\section*{A silicon pillar transistor from one radial variable and two channel ends}

\textbf{Student.} A vertical silicon pillar of radius 20 nm has a potential that varies along its radius and along its length. How can two charges, one at the source and one at the drain, fix its current?

\textbf{Lecturer.} By two integrations, one across the pillar and one along it. Here is the general statement they lead to. The charge-control law is
\begin{equation}
V_g-V_0-V=\frac{Q}{C_{ox}}+\theta\ln\frac{Q(Q+Q_0)}{Q_0^2},\qquad Q_0=\frac{4\varepsilon\theta}{R},
\label{law}
\end{equation}
and the drain current is
\begin{equation}
I_d=\frac{2\pi R\mu}{L}\left\{\frac{Q_s^2-Q_d^2}{2C_{ox}}+\theta\left[2(Q_s-Q_d)-Q_0\ln\frac{Q_s+Q_0}{Q_d+Q_0}\right]\right\}.
\label{current}
\end{equation}
Here $\theta=kT/q$ with $q>0$. $Q$ is the magnitude of the electron charge per unit area of the pillar's side wall, and $C_{ox}$ is the insulator capacitance per unit of the same area. $V$ is the electron quasi-Fermi potential, set to zero at the source, and $V_g$ is measured from the source. $Q_s$ and $Q_d$ are the values of $Q$ at the two channel ends. $R$ is the pillar radius, $L$ the channel length, $\mu$ the electron mobility and $\varepsilon$ the permittivity of silicon. $I_d$ is positive when it enters the drain.

\textbf{Student.} Which premises go in?

\textbf{Lecturer.} Seven:
\begin{itemize}
\item electrons are the sole charge in the pillar, so dopants and holes are left out;
\item they follow Boltzmann statistics;
\item $V$ does not vary along the radius;
\item the axial second derivative of the potential is left out of the Poisson equation;
\item $\mu$ is constant;
\item there is no generation or recombination;
\item the insulator and its interfaces carry no fixed charge.
\end{itemize}

\subsection*{Across the pillar: one variable}

\textbf{Student.} The Poisson equation is of second order and nonlinear. That is more than one variable.

\textbf{Lecturer.} It starts that way. Let $\psi(r)$ be the potential, with its zero chosen so that $n=n_i\exp[(\psi-V)/\theta]$, where $n_i$ is the intrinsic density. Then
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qn}{\varepsilon}.
\label{poisson}
\end{equation}
Let $\lambda(r)$ be the magnitude of the charge per unit length inside radius $r$, and scale it:
\begin{equation}
y(r)=\frac{\lambda(r)}{\lambda_0},\qquad \lambda_0=8\pi\varepsilon\theta .
\end{equation}
Gauss's law gives $r\,d\psi/dr=\lambda/(2\pi\varepsilon)=4\theta y$. With $s=\ln r$, the definition of $\lambda$ gives
\begin{equation}
g\equiv\frac{dy}{ds}=\frac{q r^2 n}{4\varepsilon\theta}.
\label{g}
\end{equation}
Now differentiate $g$. The factor $r^2$ contributes 2 to its logarithmic derivative, and $n$ contributes $(r\,d\psi/dr)/\theta=4y$. Therefore
\begin{equation}
\frac{dg}{ds}=(2+4y)\,g=(2+4y)\frac{dy}{ds}=\frac{d}{ds}\left(2y+2y^2\right).
\end{equation}
The density is finite on the axis, so $g$ and $y$ both vanish there and the integration constant is zero:
\begin{equation}
\frac{dy}{ds}=2y(1+y).
\label{one}
\end{equation}
This is the one-variable model of the cross-section.

\textbf{Student.} You have traded a potential for an enclosed charge. Can you give me the potential back?

\textbf{Lecturer.} Yes. Separating variables in (\ref{one}) makes $y/(1+y)$ proportional to $r^2$. Write $u=y(R)$ and $b=u/(1+u)$. Then
\begin{equation}
y=\frac{b\,r^2/R^2}{1-b\,r^2/R^2},\qquad
n(r)=N_R\,\frac{b}{(1-b\,r^2/R^2)^2},\qquad N_R=\frac{8\varepsilon\theta}{qR^2}.
\label{profile}
\end{equation}
The density follows from (\ref{g}) and (\ref{one}), and $\psi=V+\theta\ln(n/n_i)$ restores the potential. This potential satisfies (\ref{poisson}).

\textbf{Student.} And where is $Q_0$?

\textbf{Lecturer.} The side wall has area $2\pi R$ per unit length, so $Q=\lambda(R)/(2\pi R)$. Hence $u=Q/Q_0$ with $Q_0=\lambda_0/(2\pi R)=4\varepsilon\theta/R$. At the surface, (\ref{profile}) gives $n(R)=N_R\,u(1+u)$, so the surface potential is
\begin{equation}
\psi_s=V+\theta\ln\frac{N_R}{n_i}+\theta\ln\frac{Q(Q+Q_0)}{Q_0^2}.
\end{equation}

\textbf{Student.} I would have written $\theta\ln(Q/Q_0)$ and stopped. Why the second factor?

\textbf{Lecturer.} Because the charge bends the potential between axis and wall. The density at the axis is $N_Rb$, and at the wall it is $N_Rb(1+u)^2$. The potential difference between them is therefore $2\theta\ln(1+u)$. Your version makes the surface density proportional to the total charge. In the solution, their ratio grows as $1+u$.

The gate completes the law. For an insulator of thickness $t$ and permittivity $\varepsilon_i$, the field at radius $r$ is $QR/(\varepsilon_i r)$. Integration from $R$ to $R+t$ gives a voltage drop $Q/C_{ox}$ with
\begin{equation}
C_{ox}=\frac{\varepsilon_i}{R\ln(1+t/R)}.
\end{equation}
Let $\Delta\phi$ be the gate voltage at which the gate-side potential equals zero on the scale of $\psi$. Then $V_g-\Delta\phi-\psi_s=Q/C_{ox}$. With $V_0=\Delta\phi+\theta\ln(N_R/n_i)$ this is (\ref{law}).

\subsection*{Along the pillar: two ends}

\textbf{Student.} Now the length. What is the least I can keep?

\textbf{Lecturer.} Two values of $Q$. At fixed gate voltage, one value of $Q$ belongs to one value of $V$, and equal $V$ at both ends gives no current. I choose the end charges as small multiples of $Q_0$:
\begin{equation}
Q_s=3Q_0,\qquad Q_d=Q_0 .
\end{equation}

\textbf{Student.} A circuit sets voltages. You are setting charges.

\textbf{Lecturer.} The two descriptions are equivalent. The right-hand side of (\ref{law}) increases strictly with $Q$, from $-\infty$ to $+\infty$, so each voltage belongs to one positive charge. Starting from the charges gives the voltages in closed form. Subtracting (\ref{law}) at the drain from (\ref{law}) at the source yields
\begin{equation}
V_{ds}=\frac{2Q_0}{C_{ox}}+\theta\ln\frac{3\cdot4}{1\cdot2}=\frac{2Q_0}{C_{ox}}+\theta\ln 6 .
\label{vds}
\end{equation}

\textbf{Student.} Then I have a quick current. The mean charge is $2Q_0$, the voltage is $V_{ds}$, so I multiply them.

\textbf{Lecturer.} Compare that with the transport equation. With $z$ running from source to drain, drift and diffusion together give
\begin{equation}
I_d=2\pi R\mu\,Q\,\frac{dV}{dz}.
\end{equation}
Without generation or recombination $I_d$ is the same at every $z$, so integration over the length gives
\begin{equation}
I_dL=2\pi R\mu\int_0^{V_{ds}}Q\,dV .
\label{integral}
\end{equation}
Your product replaces the curve $Q(V)$ by its chord. At fixed $V_g$, (\ref{law}) gives
\begin{equation}
-dV=\left[\frac{1}{C_{ox}}+\theta\left(\frac1Q+\frac1{Q+Q_0}\right)\right]dQ .
\label{dv}
\end{equation}
The bracket falls as $Q$ rises, so $Q(V)$ is steeper where $Q$ is larger. The curve is convex and lies below its chord, and your product is too large.

\textbf{Student.} By how much?

\textbf{Lecturer.} Insert (\ref{dv}) into (\ref{integral}) and use $u=Q/Q_0$:
\begin{equation}
\int_0^{V_{ds}}Q\,dV=Q_0\int_1^3\left[\frac{Q_0}{C_{ox}}u+\theta\left(1+\frac{u}{1+u}\right)\right]du .
\end{equation}
The first term integrates to $4Q_0/C_{ox}$. Since $u/(1+u)=1-1/(1+u)$, the second gives $\theta(4-\ln2)$. The small model therefore has the current
\begin{equation}
I_d=\frac{2\pi R\mu}{L}\,Q_0\left[\frac{4Q_0}{C_{ox}}+\theta\,(4-\ln 2)\right].
\label{small}
\end{equation}
Your product has the bracket $4Q_0/C_{ox}+2\theta\ln6$. The capacitive parts agree, because the mean of a linear function is its midpoint value. The thermal parts differ by $\theta(2\ln6+\ln2-4)$, which is positive.

\subsection*{Numbers for the pillar}

\textbf{Student.} Put numbers in, and tell me which ones belong to silicon.

\textbf{Lecturer.} The temperature is 300 K and the relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). These give $\theta=$ 25.9 mV and $\lambda_0/q=$ 0.420 electrons per nm of pillar length.

The rest are assumed parameters of a model device: an insulator of thickness 2 nm and relative permittivity 4, a channel length of 500 nm, a mobility of 300 cm$^2$/(V\,s), and $V_0=$ 0.4 V. The voltages and currents that follow are those of the model.

The ratio $Q_0/C_{ox}$ is 28.8 mV. Equation (\ref{vds}) gives $V_{ds}=$ 104 mV, and (\ref{law}) at the source gives $V_g=$ 0.551 V. The current from (\ref{small}) is 811 nA. The chord estimate gives 840 nA, which is 3.56 per cent too large.

\textbf{Student.} You built the voltages from the charges. If I start from the voltages, do I return to the same place?

\textbf{Lecturer.} Solve (\ref{law}) numerically at this $V_g$. With $V=0$ the root is $Q/Q_0=$ 3, and with $V=V_{ds}$ it is 1. The area under $Q(V)$ can also be found without differentiating the law. It consists of the rectangle $Q_dV_{ds}$ and the area $\int_{Q_d}^{Q_s}V\,dQ$ beside the curve. Numerical integration of that second area leads to 811 nA, in agreement with (\ref{small}).

\subsection*{A third node}

\textbf{Student.} I still distrust two nodes. Put one in the middle and the answer may change.

\textbf{Lecturer.} Let us insert a node where $Q=2Q_0$. For any charge, define
\begin{equation}
\Phi(Q)=\frac{Q^2}{2C_{ox}}+\theta\left[2Q-Q_0\ln\left(1+\frac{Q}{Q_0}\right)\right].
\label{phi}
\end{equation}
From (\ref{dv}), $-Q\,dV=d\Phi$. A segment of length $\ell$ with end charges $Q_a$ and $Q_b$ then satisfies
\begin{equation}
I_d\,\ell=2\pi R\mu\,[\Phi(Q_a)-\Phi(Q_b)] .
\label{segment}
\end{equation}
Add the two segments. The value $\Phi(2Q_0)$ cancels, the lengths add to $L$, and the current is unchanged. The same cancellation removes every interior node of a longer chain.

\textbf{Student.} Then what does the middle node decide?

\textbf{Lecturer.} Its own position. Dividing (\ref{segment}) for the first segment by the same equation for the whole channel gives
\begin{equation}
\frac{z_m}{L}=\frac{\frac52\eta+2-\ln\frac43}{4\eta+4-\ln2},\qquad \eta=\frac{Q_0}{C_{ox}\theta}.
\end{equation}
Its quasi-Fermi potential is $Q_0/C_{ox}+\theta\ln2$ by (\ref{law}). The three nodes are then as follows.

\begin{center}
\begin{tabular}{lcccc}
Node & $Q/Q_0$ & $n(R)/n(0)$ & $V$ (mV) & $z/L$\\
\hline
Source & 3 & 16 & 0 & 0\\
Middle & 2 & 9 & 46.7 & 0.579\\
Drain & 1 & 4 & 104 & 1
\end{tabular}
\end{center}

The node with the mean charge lies beyond the midpoint of the channel. The column $n(R)/n(0)=(1+Q/Q_0)^2$ shows how the electrons crowd toward the wall as the charge rises.

\subsection*{Comparison with the general statement}

\textbf{Student.} So far you have one set of integers. How does that become the formula for all charges?

\textbf{Lecturer.} Apply (\ref{segment}) to the whole channel with arbitrary $Q_s$ and $Q_d$. The difference $\Phi(Q_s)-\Phi(Q_d)$ is the brace in (\ref{current}). Setting $Q_s=3Q_0$ and $Q_d=Q_0$ there gives
\begin{equation}
\frac{9-1}{2}=4,\qquad 2(3-1)=4,\qquad \ln\frac{3+1}{1+1}=\ln2 ,
\end{equation}
which are the three numbers in (\ref{small}). The small model is the general formula evaluated at two points, with no remainder.

\textbf{Student.} The factor 2 in front of $Q_s-Q_d$ bothers me. At small charge the current should be diffusion, $\theta(Q_s-Q_d)$, with factor 1.

\textbf{Lecturer.} The logarithm takes care of that. The thermal part of $d\Phi/dQ$ is
\begin{equation}
\theta\left(1+\frac{Q}{Q+Q_0}\right).
\end{equation}
Its coefficient tends to 1 for $Q\ll Q_0$ and to 2 for $Q\gg Q_0$. At our drain it is $3/2$, and at our source it is $7/4$. When both end charges are far below $Q_0$ and $Q_0/C_{ox}$ is held fixed, (\ref{current}) reduces to
\begin{equation}
I_d\to\frac{2\pi R\mu}{L}\,\theta\,(Q_s-Q_d).
\end{equation}

\textbf{Student.} In that limit does the charge still depend on $Q_0$?

\textbf{Lecturer.} It drops out. Equation (\ref{law}) becomes $Q\to Q_0\exp[(V_g-V_0-V)/\theta]$. Inserting $V_0$ and $Q_0/N_R=qR/2$ gives
\begin{equation}
Q\to\frac{qn_iR}{2}\exp\frac{V_g-\Delta\phi-V}{\theta}.
\end{equation}
This is a uniform density multiplied by $R/2$, the volume of the pillar per unit of side wall. A tenfold change of charge then takes a gate-voltage step of $\theta\ln10$, or 59.5 mV at 300 K.

\textbf{Student.} One last attempt. Keep the gate where it is and raise the drain voltage without bound. Does the current grow without bound as well?

\textbf{Lecturer.} No. By (\ref{law}), $Q_d$ tends to zero, and $\Phi(0)=0$. The current approaches
\begin{equation}
I_{sat}=\frac{2\pi R\mu}{L}\,\Phi(3Q_0)=\frac{2\pi R\mu}{L}\,Q_0\left[\frac{9Q_0}{2C_{ox}}+\theta\,(6-\ln4)\right].
\end{equation}
For the model device this is 1010 nA, and the drain charge $Q_0$ already gives 80.6 per cent of it. The source charge sets the ceiling, and the drain charge sets how much is subtracted from it.

The current from the integral levels off at $I_{sat}$, whereas your product of mean end charge and voltage keeps rising. Both are plotted against the drain voltage for the model device, with the gate held at $V_g=$ 0.551 V, so that $Q_s=3Q_0$ throughout. At the drain voltage where $Q_d=Q_0$ the two are still close, and beyond it they separate.

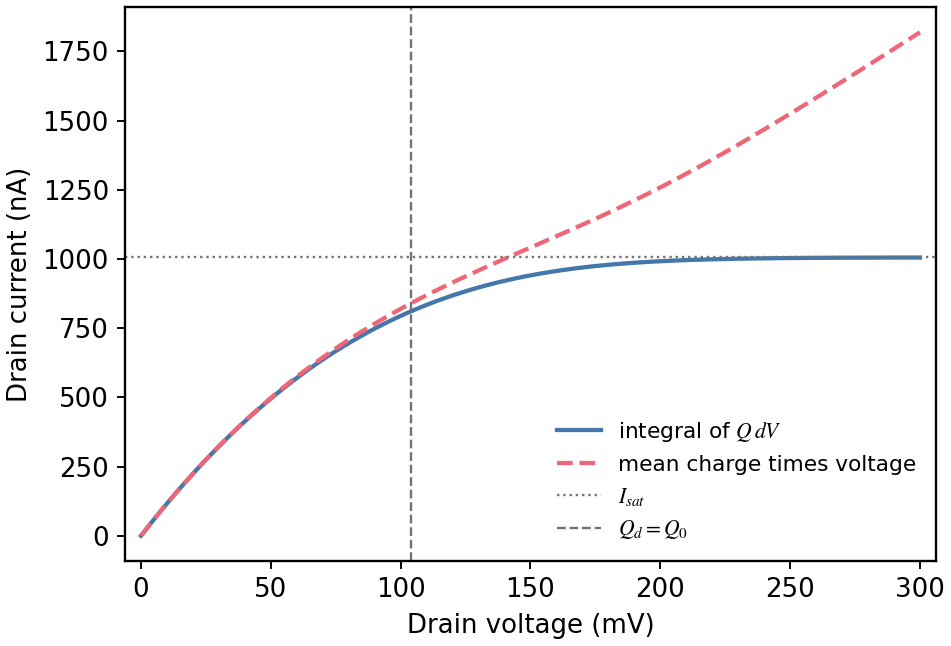

